Appendix A. Series resistance of a nitrided oxide to boron penetration: limits and scaling

A.1 Premises and the series law

A boron-doped silicon gate at x < 0 is separated from a silicon substrate at x > L by a nitrided layer (index n, next to the gate) and an oxide (index o), with L = L_n + L_o. Transport is one-dimensional, isothermal and dilute, without drift or trapping. Each layer has a constant diffusivity D_i and partition coefficient s_i, and its boron concentration is C_i = s_i A. The activity A is normalised by s = 1 in silicon, so it has the units of a concentration.

The interfaces are in partition equilibrium and store no boron, so A and the flux J, counted positive towards the substrate, are continuous. The gate holds A = A_0 at x = 0, and A_1 is the activity at x = L. Fick's law and conservation of boron give

J = −D_i s_i ∂A/∂x,   ∂A/∂t = D_i ∂²A/∂x².   (1)

In the steady state J is uniform, so the activity falls across layer i by J R_i, with R_i = L_i/(D_i s_i). Adding the drops gives

J = (A_0 − A_1)/R,   R = Σ L_i/(D_i s_i).   (2)

Each material thus enters the steady flux through its permeability D_i s_i. For a perfect sink, A_1 = 0, the steady flux is J_∞ = A_0/R.

A.2 Dimensional analysis

For transients, the stack and substrate start free of boron, A_0 is switched on at t = 0, and J(t) denotes the flux at x = L. A layer has a resistance R_i (time per length) and a diffusion time t_i = L_i²/D_i. With ξ = x/L_i in each layer, (1) becomes

J = −(1/R_i) ∂A/∂ξ,   t_i ∂A/∂t = ∂²A/∂ξ².

For a perfect sink, J/J_∞ therefore depends on three groups: ρ = R_n/R_o, t_n/t_o and t/t_o. A semi-infinite substrate of diffusivity D_s, filled to a depth of order √(D_s t), adds a resistance of order √(t/D_s). This equals R at t_b = R²D_s, which supplies a fourth group, θ = t/t_b.

A.3 Thickness, permeability and temperature

Let f = L_n/L and κ = D_o s_o/(D_n s_n), so that ρ = κf/(1 − f). Relative to a plain oxide of the same total thickness, (2) divides the flux by

G = 1 + (κ − 1)f.

Expanding 1/(R_n + R_o) gives the two regimes

J_∞ = (A_0/R_o)(1 − ρ + …) for ρ ≪ 1,
J_∞ = (A_0/R_n)(1 − 1/ρ + …) for ρ ≫ 1.   (3)

They cross at ρ = 1, that is at f* = 1/(1 + κ). For small κ, f* = 1 − κ + …; for large κ, f* = 1/κ − 1/κ² + …. A layer of low permeability can therefore control penetration while occupying a small fraction of the stack.

The nitrided layer carries the share ρ/(1 + ρ) of the activity drop. If each permeability varies as exp(−E_i/k_B T) and A_0 is fixed, the apparent activation energy is

E = −d ln J_∞/d(1/k_B T) = (E_o + ρE_n)/(1 + ρ).

It is E_o + ρ(E_n − E_o) + … for small ρ and E_n − (E_n − E_o)/ρ + … for large ρ.

A.4 Long and short anneals with a perfect sink

Let a hat denote the Laplace transform in time, with variable p, and put q_i = √(p t_i). Solving (1) relates the entrance and exit of a layer:

Â_in = Â_out cosh q_i + Ĵ_out (R_i/q_i) sinh q_i,
Ĵ_in = Â_out (q_i/R_i) sinh q_i + Ĵ_out cosh q_i.

Applying these relations to both layers gives

A_0/p = N Â_1 + Z Ĵ,   (4)

Z = (R_n/q_n) sinh q_n cosh q_o + (R_o/q_o) sinh q_o cosh q_n,
N = cosh q_n cosh q_o + ρ(q_o/q_n) sinh q_n sinh q_o.

For a perfect sink Ĵ = A_0/(pZ). Since Z is symmetric in n and o, this flux is independent of the order of the layers.

At small p, Z = R(1 + τp + …), with

τ = [(3 + ρ)t_n + (1 + 3ρ)t_o]/[6(1 + ρ)].   (5)

The transmitted dose Q has the transform Ĵ/p = J_∞(1/p² − τ/p + …). Its other poles are the negative eigenvalues of the diffusion problem and give decaying terms, so at long times

Q → J_∞(t − τ).   (6)

At fixed t_n and t_o the time lag τ has the limits

τ = t_o/6 + t_n/2 + ρ(t_o − t_n)/3 + … for ρ ≪ 1,
τ = t_n/6 + t_o/2 + (t_n − t_o)/(3ρ) + … for ρ ≫ 1.

As s_n → 0 the steady flux vanishes while the lag stays finite. As D_n → 0 the flux vanishes and the lag grows as t_n/6.

For short times define b_i = s_i√D_i, b = b_n b_o/(b_n + b_o), γ = (b_o − b_n)/(b_o + b_n) and t_d = (√t_n + √t_o)². With u = exp(−2q_n) and v = exp(−2q_o),

Z = exp(q_n + q_o)[1 − uv − γ(u − v)]/(4b√p).

At large p, expand 1/Z to first order in u and v. The inverse transform of exp(−a√p)/√p is exp(−a²/(4t))/√(πt), so

J ≈ [4A_0 b/√(πt)] exp(−t_d/(4t)) [1 + γ(ε_n − ε_o)],   (7)

where ε_i = exp[−(t_i + √(t_i t_d))/t]. The leading exponent is set by the sum of the L_i/√D_i, and the partition coefficients enter the prefactor.

The weights of t_n and t_o in (5) lie between 1/6 and 1/2, and t_d lies between t_n + t_o and twice that sum. Hence t_d/12 ≤ τ ≤ t_d/2. The onset time t_d/4 and the lag are of the same order for any ρ, which places the crossover to steady flow at t of order τ.

A.5 Accumulation in the substrate

The semi-infinite substrate imposes Â_1 = Ĵ/√(pD_s), and (4) becomes

Ĵ = A_0/(p[Z + N/√(pD_s)]).   (8)

At small p, N = 1 + mp + …, with m = (t_n + t_o)/2 + ρt_o. To first order in 1/√t_b,

pĴ/J_∞ = R/Z − N(R/Z)²/√(p t_b),

where N(R/Z)² = 1 + (m − 2τ)p + …. Termwise inversion for t ≫ t_n, t_o gives

J/J_∞ ≈ 1 − 2√(t/(πt_b)) − (m − 2τ)/√(πt t_b).   (9)

The first correction is the loss of driving force as A_1 rises. At fixed t_n and t_o, the second tends at large ρ to s_o L_o/√(πD_s t), the fraction of the flux retained by the oxide as its activity follows A_1. Both are small for (m − 2τ)²/t_b ≪ t ≪ t_b. If m > 2τ, their sum is least at t* = (m − 2τ)/2, where they are equal.

For t → ∞, expanding (8) in √p gives Ĵ = A_0√(D_s/p)[1 − √(p t_b) + (t_b − m)p + …], and so

J ≈ A_0√(D_s/(πt)) [1 − (t_b − m)/(2t)].

The leading term is independent of the stack. In the storage-free limit, t_n, t_o → 0 at fixed resistances, Z = R and N = 1. Then (8) inverts to J/J_∞ = exp(θ) erfc(√θ), which locates the crossover to substrate control: the flux is halved at θ = 0.59.

A.6 A model stack at 900 °C

Take L_n = 0.5 nm and L_o = 1.5 nm. The following values are assumed for this temperature, and the results are those of the model:

D_n = 2 × 10⁻¹⁸ cm²/s, s_n = 0.2
D_o = 10⁻¹⁷ cm²/s, s_o = 2
D_s = 10⁻¹⁵ cm²/s, A_0 = 10²⁰ cm⁻³

The resistances are R_n = 12500 s/nm and R_o = 750 s/nm, with κ = 50, ρ = 16.7 and f* = 0.0196. The nitrided layer makes up 25 % of the thickness and carries 94.3 % of the activity drop. The steady flux is J_∞ = 7.55 × 10⁸ cm⁻² s⁻¹, lower than through plain oxide by G = 13.25.

The diffusion times t_n = 1250 s and t_o = 2250 s give τ = 1310 s. This is 1.97 times the plain-oxide lag L²/(6D_o), so nitridation changes the flux by a larger factor than the lag. With a perfect sink, (7) gives J/J_∞ = 0.0155 after 300 s, and (6) gives Q = 4.44 × 10¹² cm⁻² after 7200 s.

The substrate time is t_b = 1.76 × 10⁷ s, and m = 39250 s. At t* = 1.83 × 10⁴ s, (9) puts the flux 7.3 % below J_∞, and numerical inversion of (8) puts it 7.0 % below. At that time τ < t* < t_b, and the flux in the model is controlled by the resistance of the nitrided layer.

Time t runs on a logarithmic axis in the plot of J/J_∞ for this stack at 900 °C: the flux into a perfect sink rises to its steady value at t of order τ, while the storage-free flux falls as the substrate fills and is halved at 1.0 × 10⁷ s. Expansion (9), which holds only well after t_n and t_o and well before t_b, has its maximum at t*, close to the point obtained by numerical inversion of (8). Around t* it forms a broad plateau a little below J_∞, where the series law (2) is a good approximation.

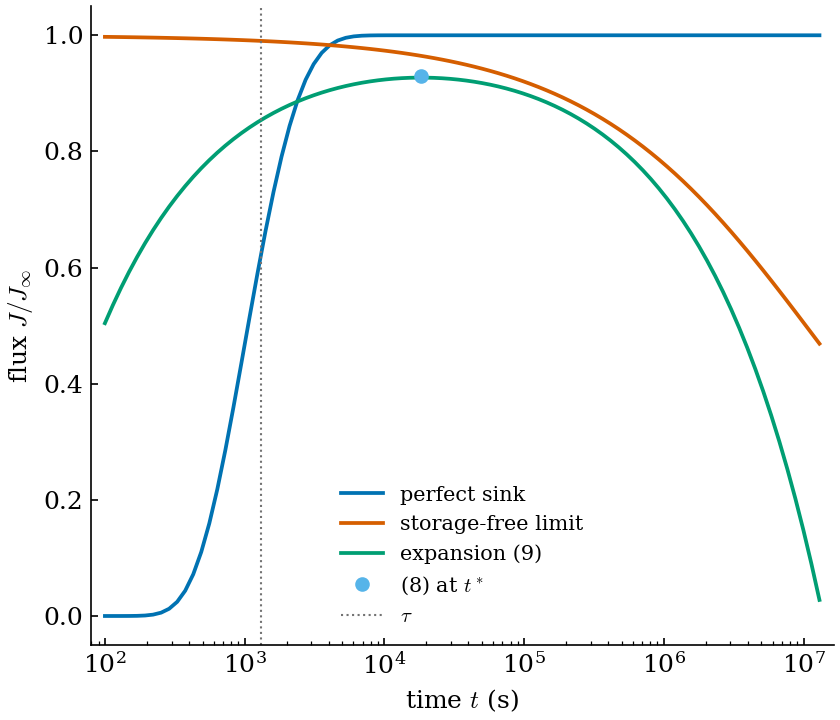

